# Fermi-level effect on glide through charged kinks: margin comments

**The statement.** A dislocation glides in a semiconductor by the drift of kinks, which can be negative, neutral or positive. At fixed temperature $T$ and resolved shear stress $\tau$, its velocity depends on the Fermi level $E_F$ as

$$\frac{v(E_F)}{v(E_i)}=\frac{Z(E_F)}{Z(E_i)},\qquad Z(E)=1+e^{(E-E_a)/kT}+e^{(E_d-E)/kT}.$$

Here $E_i$ is the Fermi level of the undoped crystal, and $E_a$ and $E_d$ are the acceptor and donor levels of a kink. The velocity is lowest at $E_F=(E_a+E_d)/2$. All energies are electron energies counted from the valence-band edge, and $k$ is Boltzmann's constant.

## Comment 1. On "depends on the Fermi level": what is held fixed

The derivation uses these premises.

1. The gliding segment is long enough for its ends to play no part, and its two ends lie in the same valley of the lattice potential.
2. The stress is small, so the velocity is taken to first order in $\tau$.
3. Kinks are dilute and do not interact. Their number and their charge are in thermal equilibrium.
4. Doping acts through $E_F$ alone. It leaves the band edges, the kink levels, the free energy of a neutral kink and the kink mobility unchanged, and dopant atoms do not pin the line.
5. The bands are flat up to the dislocation, so the bulk value of $E_F$ applies at the kink.
6. Left and right kinks have the same levels. All charge states have degeneracy one and the same mobility $M$, defined as drift velocity per unit force.

## Comment 2. On "glides by the drift of kinks": from kink density to velocity

Let the line run along $x$. A kink is a step of height $d$ that joins two neighbouring valleys. Call it a right kink if its motion towards $+x$ advances the line, and a left kink if its motion towards $-x$ does so.

When a kink moves by $\delta x$ in its advancing direction, the line sweeps the area $d\,\delta x$. With Burgers vector length $b$, the stress does the work $\tau b d\,\delta x$. The force on the kink is therefore $\tau b d$, and its drift velocity is $u=M\tau b d$.

Watch one point of the line. Right kinks pass it at the rate $c_Ru$ and left kinks at the rate $c_Lu$, where $c_R$ and $c_L$ are numbers per unit length. Each passage advances the line by $d$, so

$$v=d\,u\,(c_R+c_L)=M\tau b d^2\,(c_R+c_L).$$

The densities may themselves change under stress. That change vanishes as $\tau\to0$, while $u$ is already of first order in $\tau$. To first order in the velocity, $c_R$ and $c_L$ are thus the equilibrium densities at zero stress. What remains is to find how these depend on $E_F$.

## Comment 3. On "acceptor and donor levels": the three terms of $Z$

Let $F_m$ be the free energy of a kink that holds $m$ electrons more than the neutral one, with $m=1,0,-1$. The crystal supplies electrons at the chemical potential $E_F$, so state $m$ has the statistical weight

$$e^{-(F_m-mE_F)/kT}.$$

Define the levels by

$$E_a=F_1-F_0,\qquad E_d=F_0-F_{-1}.$$

Divide each weight by that of the neutral state. The negative kink then has the relative weight

$$w_-=e^{(E_F-E_a)/kT},$$

and the positive kink has

$$w_+=e^{(E_d-E_F)/kT}.$$

The neutral kink has weight 1, and the sum of the three is $Z$. At $E_F=E_a$ negative and neutral kinks are equally frequent; at $E_F=E_d$ positive and neutral kinks are. The levels are thus differences of free energies between charge states.

The sum also gives the free energy of one kink that is free to exchange electrons:

$$-kT\ln\sum_m e^{-(F_m-mE_F)/kT}=F_0-kT\ln Z.$$

## Comment 4. On "$v$ is proportional to $Z$": why charging adds kinks

The weights of Comment 3 fix the fractions of charged kinks, $w_\pm/Z$. They do not yet fix the number of kinks. With equal mobilities, a mere redistribution among charge states would leave the velocity unchanged. The Fermi-level effect comes from the total number, which follows from the equilibrium of kink pairs.

Take a line with $N$ sites at spacing $a$, which carries $N_R$ right and $N_L$ left kinks. For $N_s\ll N$, the kinks of type $s$ can be placed in about $N^{N_s}/N_s!$ ways. With Stirling's formula, the thermodynamic potential at given $E_F$ is

$$G=\sum_{s=L,R}N_s\left[F_0-kT\ln Z+kT\left(\ln\frac{N_s}{N}-1\right)\right].$$

Kinks appear and vanish in pairs of one left and one right kink. Equilibrium therefore requires $\partial G/\partial N_R+\partial G/\partial N_L=0$. Since the derivative of $N_s[\ln(N_s/N)-1]$ is $\ln(N_s/N)$, this condition reads

$$2F_0-2kT\ln Z+kT\ln\frac{N_RN_L}{N^2}=0.$$

With $c_s=N_s/(Na)$ it becomes a law of mass action:

$$c_Rc_L=c_0^2Z^2,\qquad c_0=\frac1a\,e^{-F_0/kT}.$$

The ends of the segment lie in the same valley, so $c_R=c_L$, and each density equals $c_0Z$. Insert this in the velocity of Comment 2:

$$v(E_F)=2M\tau b d^2c_0\,Z(E_F).$$

By premise 4 the factor in front of $Z$ does not depend on $E_F$. Division by the same expression at $E_i$ gives the stated ratio.

The density of neutral kinks is $c_0Z\cdot(1/Z)=c_0$ for each type. It stays the same at every Fermi level. Charged kinks come in addition to the neutral ones and do not replace them.

## Comment 5. On "its two ends lie in the same valley": the inclined line

An inclined line must carry an excess of one kink type, $c_R-c_L=g$, which its direction fixes. Pair creation leaves $g$ unchanged, so the law of mass action still holds. From $(c_R+c_L)^2=(c_R-c_L)^2+4c_Rc_L$ one finds

$$c_R+c_L=\sqrt{g^2+4c_0^2Z^2}.$$

The velocity ratio becomes

$$\frac{v(E_F)}{v(E_i)}=\sqrt{\frac{g^2+4c_0^2Z(E_F)^2}{g^2+4c_0^2Z(E_i)^2}}.$$

For $g=0$ this is the original statement. For $g\to\infty$ it tends to 1, since the number of kinks is then set by geometry. In between, the ratio lies between 1 and $Z(E_F)/Z(E_i)$. Premise 1 is therefore a condition for the full effect.

## Comment 6. On "lowest at $(E_a+E_d)/2$": the symmetric form

Write $E_m=(E_a+E_d)/2$. Then

$$E_F-E_a=(E_F-E_m)-\frac{E_a-E_d}{2},\qquad E_d-E_F=-(E_F-E_m)-\frac{E_a-E_d}{2}.$$

The two exponentials share the factor $e^{-(E_a-E_d)/2kT}$, and their sum gives a hyperbolic cosine:

$$Z(E_F)=1+2e^{-(E_a-E_d)/2kT}\cosh\frac{E_F-E_m}{kT}.$$

The hyperbolic cosine has its single minimum where its argument is zero. Hence $v$ is lowest at $E_F=E_m$, where negative and positive kinks are equally frequent. The order of $E_a$ and $E_d$ was not used, so the minimum stays at $E_m$ if the donor level lies above the acceptor level.

Nothing in the derivation ties $E_i$ to $E_m$, and two cases follow for donor doping, which raises $E_F$ from $E_i$.

- If $E_i\ge E_m$, the velocity rises from the start.
- If $E_i<E_m$, the velocity first falls. It reaches its minimum at $E_m$ and regains its undoped value at $E_F=2E_m-E_i$, because $Z$ is symmetric about $E_m$.

## Comment 7. On "degeneracy one and the same mobility": what changes without them

Let the charge states have degeneracies $g_-,g_0,g_+$ and mobilities $M_-,M_0,M_+$, equal for left and right kinks. Define the levels, as before, by free energies without the degeneracy factors. The velocity now contains the sum of mobility times density over the charge states. Relative to the neutral term, this sum is

$$\tilde Z=1+r_-e^{(E_F-E_a)/kT}+r_+e^{(E_d-E_F)/kT},\qquad r_\pm=\frac{g_\pm M_\pm}{g_0M_0}.$$

The velocity ratio is $\tilde Z(E_F)/\tilde Z(E_i)$. Setting the derivative of $\tilde Z$ to zero makes its two exponential terms equal, and the minimum moves to

$$E_F=\frac{E_a+E_d}{2}+\frac{kT}{2}\ln\frac{r_+}{r_-}.$$

If positive kinks have the larger product of degeneracy and mobility, the minimum moves up in energy. Degeneracy and mobility enter through their product, so a velocity ratio measured at one temperature cannot separate them.

## Comment 8. On the size of the ratio: the slope is a mean charge

Differentiate $\ln v$ at fixed temperature and stress:

$$kT\,\frac{d\ln v}{dE_F}=\frac{w_--w_+}{Z}=\bar m.$$

Here $\bar m$ is the mean number of extra electrons on a kink. Since $Z$ exceeds $w_-+w_+$ by 1, $|\bar m|<1$. Integration from $E_i$ to $E_F$ gives a bound that needs no knowledge of the kink levels:

$$\left|\ln\frac{v(E_F)}{v(E_i)}\right|<\frac{|E_F-E_i|}{kT}\qquad(E_F\neq E_i).$$

## Comment 9. On $E_F$ itself: from donor density to Fermi level

Let $N_c$ and $N_v$ be the effective densities of states of the two bands and $E_g$ the gap, all at the glide temperature. With Boltzmann statistics,

$$n=N_ce^{-(E_g-E_F)/kT},\qquad p=N_ve^{-E_F/kT}.$$

The undoped crystal has $n=p=n_i$, hence

$$E_i=\frac{E_g}{2}+\frac{kT}{2}\ln\frac{N_v}{N_c},\qquad n_i=\sqrt{N_cN_v}\,e^{-E_g/2kT}.$$

Relative to these values, $n=n_ie^{(E_F-E_i)/kT}$ and $p=n_ie^{-(E_F-E_i)/kT}$. Let all donors, of density $N_D$, be ionised, and let the charge on dislocations be left out of the balance. Neutrality then requires $n-p=N_D$, or

$$2n_i\sinh\frac{E_F-E_i}{kT}=N_D,\qquad E_F=E_i+kT\,\operatorname{asinh}\frac{N_D}{2n_i}.$$

With $\nu=n/n_i$, the velocity ratio can be written in terms of the carrier density:

$$\frac{v(E_F)}{v(E_i)}=\frac{1+A\nu+B/\nu}{1+A+B},\qquad A=e^{(E_i-E_a)/kT},\quad B=e^{(E_d-E_i)/kT}.$$

Doping multiplies the density of negative kinks by $\nu$ and divides that of positive kinks by $\nu$. The bound of Comment 8 now says that donor doping cannot raise the velocity by more than the factor $\nu$.

## Comment 10. On strain relaxation: what the ratio does to a film

In a strained film, a threading segment that glides at velocity $v$ lays down misfit dislocation at the interface. The length grows at the rate $\kappa v$, where $\kappa$ is set by the inclination of the segment. Let $N_T$ mobile segments per unit area serve two perpendicular interface directions in equal shares. If $b_m$ is the part of the Burgers vector that relieves misfit, the relieved strain $\delta$ along each direction grows as

$$\frac{d\delta}{dt}=\frac{\kappa}{2}\,b_mN_Tv.$$

Two films with the same $N_T$, the same geometry and the same momentary stress thus relax at rates whose ratio is $Z(E_F)/Z(E_i)$, provided their segments meet the premises of Comment 1.

## Comment 11. A numerical illustration: antimony-doped Ge-rich SiGe

Consider a model of a Ge-rich SiGe film at 450 °C, where $kT$ is 62.3 meV. The antimony density is 3 × 10¹⁸ cm$^{-3}$. The following parameters are assumed for this temperature:

| Assumed parameter | Value |
|---|---|
| Gap $E_g$ | 0.6 eV |
| Conduction-band density $N_c$ | 4 × 10¹⁹ cm$^{-3}$ |
| Valence-band density $N_v$ | 2 × 10¹⁹ cm$^{-3}$ |
| Kink acceptor level $E_a$ | 0.35 eV |
| Kink donor level $E_d$ | 0.15 eV |

**Fermi level.** The formulas of Comment 9 give $n_i$ = 2.30 × 10¹⁷ cm$^{-3}$ and $E_i$ = 0.278 eV. Antimony raises the Fermi level by 0.161 eV to $E_F$ = 0.439 eV. This lies 2.58 $kT$ below the conduction band. The electron density is 13.1 times $n_i$.

**Kink sums.** The undoped film has $Z(E_i)$ = 1.44, and the doped film has $Z(E_F)$ = 5.18. The negative fraction of the kinks rises from 0.219 to 0.805.

**Velocity.** The ratio is

$v(E_F)/v(E_i)$ = 3.58.

The velocity minimum lies at $E_m$ = 0.250 eV, below $E_i$. In this model, therefore, every addition of antimony speeds up glide. The increase stays below the bound $\nu$, because neutral kinks carry part of the motion and their density does not respond to doping. At equal stress and equal density of mobile threading segments, the doped model film relaxes 3.58 times as fast as the undoped one.

How much does each charge state of the kinks contribute to the velocity as the Fermi level moves? The plot shows $Z(E_F)/Z(E_i)$ and its three terms, each divided by $Z(E_i)$, at 450 °C with the kink levels fixed at $E_a$ = 0.35 eV and $E_d$ = 0.15 eV; the two points mark the undoped and the doped film. The neutral contribution stays constant, while the negative one overtakes it at $E_a$ and supplies most of the velocity in the doped film.

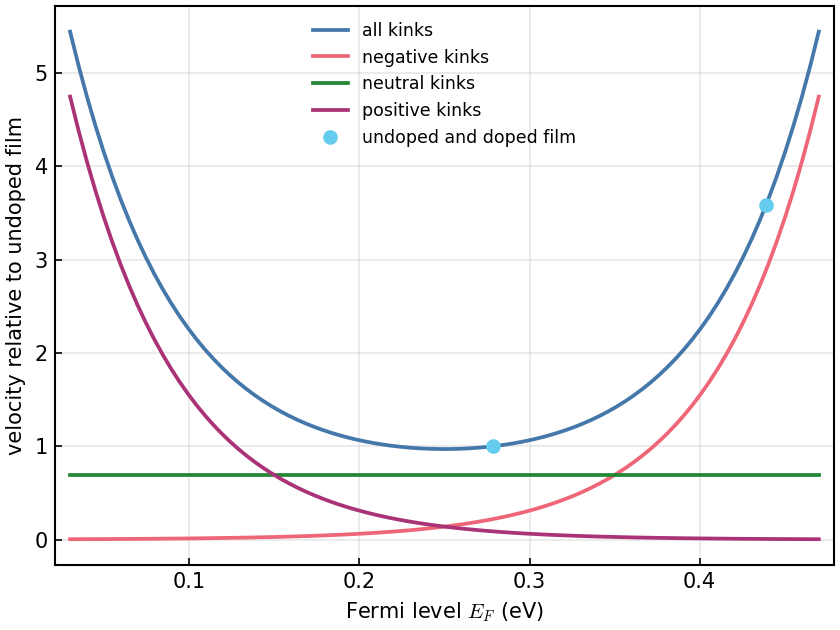

